## Stationary neutral modes of a planar front with solute trapping

A dilute binary melt freezes in the $+z$ direction at speed $V$. The conventions are as follows.

- Concentrations are atomic fractions. The segregation coefficient is $k=C_S/C_L$ at the interface, with $0<k<1$.
- The liquidus slope is $m<0$. A front that bulges into the melt has curvature $\kappa>0$, which lowers its freezing temperature by $\Gamma\kappa$, where $\Gamma$ is the Gibbs–Thomson coefficient.
- Solute diffuses in the melt with diffusivity $D$ and does not diffuse in the solid. Both phases have the same atomic density, and the melt extends far ahead of the front.
- The front is in the steady state, so the solid and the distant melt both have concentration $C_0$.
- The temperature is uniform along the front, also when the front is perturbed. This removes stabilisation by a thermal gradient.

The model system is a germanium–silicon layer after laser melting, with germanium as the solute, $C_0=$ 0.05 and a regrowth speed of 3 m/s. Its assumed parameters are an equilibrium segregation coefficient $k_e=$ 0.4, an equilibrium slope $|m_e|=$ 300 K per unit atomic fraction, $D=$ 2 × 10⁻⁸ m²/s, $\Gamma=$ 1.5 × 10⁻⁷ K m and a trapping speed $V_D=$ 1 m/s. Trapping follows the assumed continuous-growth relation

$$k(V)=\frac{k_e+V/V_D}{1+V/V_D}.$$

### Wrong attempt

**This attempt is wrong.** At high speed, capillarity stabilises a planar front above

$$V_a=\frac{|m|(1-k)C_0D}{k^2\Gamma}.$$

Insert the equilibrium values $k=k_e$ and $m=m_e$:

$$V_e=\frac{|m_e|(1-k_e)C_0D}{k_e^2\Gamma}.$$

This gives 7.50 m/s. The regrowth speed is lower, so the planar front is declared to have a stationary neutral mode at that speed.

### The symptom

At the claimed threshold, the trapping relation gives $k=$ 0.929, whereas the attempt inserted 0.4. Putting this new $k$ into the same formula, with the slope unchanged, returns 0.163 m/s instead of 7.50 m/s. The answer contradicts its own input.

### The faulty line

The faulty line is "insert $k=k_e$ and $m=m_e$". It presumes local equilibrium at a speed where the model has strong trapping. The threshold must be solved together with $k(V)$ and the slope $m(V)$ that belongs to it.

### Mended derivation

**Planar state.** In the frame of the front, $DC''+VC'=0$, and solute conservation requires $(1-k)C_LV=-DC'(0)$. Hence

$$C(z)=C_0+\Delta C\,e^{-Vz/D},\qquad \Delta C=\frac{C_0(1-k)}{k}.$$

**Perturbation.** Let the front be $z=\varepsilon\cos(qx)\,e^{\sigma t}$, with $q>0$, and first keep $k$ and $m$ constant. The melt concentration gains $\varepsilon c_1e^{-bz}\cos(qx)\,e^{\sigma t}$, where

$$b=\frac{V}{2D}+\sqrt{\frac{V^2}{4D^2}+q^2+\frac{\sigma}{D}}.$$

At the displaced front the concentration changes by the amplitude $\varepsilon\delta$, with $\delta=c_1-V\Delta C/D$. Uniform temperature requires $m\delta-\Gamma q^2=0$, so $\delta=-\Gamma q^2/|m|$. Solute conservation to first order in $\varepsilon$ gives

$$\sigma\Delta C=V\Delta C\left(b-\frac VD\right)+\delta\,[Db-(1-k)V].$$

Define $p=bD/V$, $Q=qD/V$, $s=\sigma D/V^2$ and $A=\Gamma V/(|m|D\Delta C)$. Then

$$p^2-p=Q^2+s,\qquad s=p-1-AQ^2(p-1+k).$$

**Local equilibrium.** Eliminating $s$ and writing $y=p-1$ gives

$$y^2+AQ^2y+Q^2(Ak-1)=0,\qquad s=y^2+y-Q^2.$$

If $Ak>1$, both roots have $\operatorname{Re}y<0$. The square root in $b$ allows solutions with $\operatorname{Re}y\ge-\tfrac12$. For these,

$$\operatorname{Re}s=\operatorname{Re}y\,(1+\operatorname{Re}y)-(\operatorname{Im}y)^2-Q^2<0,$$

so every wavelength decays. If $Ak<1$, one root is positive. At small $Q$ it gives $s\approx Q\sqrt{1-Ak}>0$, so long waves grow. The boundary $Ak=1$ is the formula for $V_a$, which therefore holds for constant $k$ and $m$.

**Stationary modes with trapping.** For $\sigma=0$ the normal speed of the perturbed front equals $V$ to first order. The values $k(V)$ and $m(V)$ are then the same along the front, and the equations above apply with $s=0$:

$$(p-1)\,[1-Ap(p-1+k)]=0.$$

A finite wavelength has $p>1$. Since $p(p-1+k)$ rises from $k$ without bound, a stationary neutral mode exists if and only if $Ak<1$.

**Slope with trapping.** Take dilute ideal mixing, constant $k_e$, infinitely fast attachment and no solute drag. The free energy change per mole frozen is then zero. With molar latent heat $L$, solvent melting point $T_M$ and undercooling $\Delta T$ of a flat front, the solvent contributes $-L\Delta T/T_M+RT_M(C_L-C_S)$ and the solute $RT_MC_S\ln[C_S/(k_eC_L)]$, to first order in concentration. Thus

$$\frac{L\Delta T}{T_M}=RT_MC_L\left[1-k+k\ln\frac{k}{k_e}\right].$$

Dividing by the same relation at $k=k_e$, for equal $C_L$, gives

$$|m(V)|=|m_e|\,\frac{1-k+k\ln(k/k_e)}{1-k_e}.$$

**Mended threshold.** The condition $Ak<1$ becomes $V<H(V)$, with

$$H(V)=\frac{|m(V)|\,[1-k(V)]\,C_0D}{k(V)^2\,\Gamma}.$$

The factor $[1-k+k\ln(k/k_e)]/k$ has the derivative $-(1-k)/k^2<0$ with respect to $k$, and $(1-k)/k$ also falls with $k$. Because $k(V)$ rises with $V$, $H$ falls, and there is one solution of

$$V_*=H(V_*).$$

Stationary neutral modes exist below $V_*$ and vanish above it. Since $H(0)=V_e$, it follows that $V_*<V_e$ for every finite $V_D$.

With trapping, $H(V)$ meets the line $V$ at 1.21 m/s, whereas the constant $V_e$ from the equilibrium values meets it only at 7.50 m/s. Both are plotted against the front speed for the model system, with $C_0=$ 0.05, $k_e=$ 0.4, $V_D=$ 1 m/s and the other parameters as given above. The regrowth speed of 3 m/s lies between the two crossings.

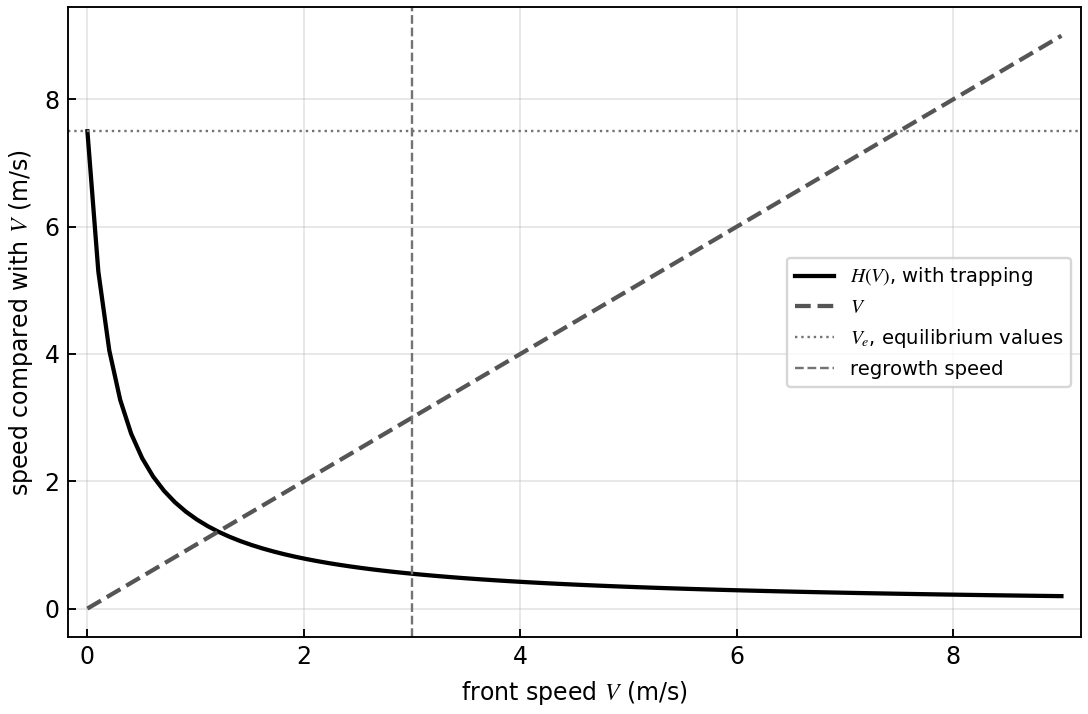

This threshold concerns stationary modes. When $\sigma\ne0$, the perturbed speed also changes $k$ and $m$, so growing, decaying and oscillating modes require those additional terms. The absence of stationary neutral modes above $V_*$ therefore does not by itself establish that the front is stable there.

### Size of the error

| Quantity at the threshold | Wrong attempt | Mended result |
|---|---:|---:|
| $k$ used | 0.4 | 0.728 |
| $\lvert m\rvert$ used, in K | 300 | 354 |
| Threshold speed, in m/s | 7.50 | 1.21 |

The wrong threshold is too high by a factor of 6.20. The difference decides whether a stationary neutral mode exists at the regrowth speed of 3 m/s. With equilibrium values, the neutral condition $Ap(p-1+k_e)=1$ gives

$$p=\frac{1-k_e+\sqrt{(1-k_e)^2+4/A}}{2},\qquad \lambda=\frac{2\pi D}{V\sqrt{p(p-1)}}.$$

The wrong attempt thus predicts a neutral wavelength of 61.6 nm and growth of all longer waves. With trapping included, the regrowth speed lies above $V_*$, and the model has no stationary neutral mode at any finite wavelength.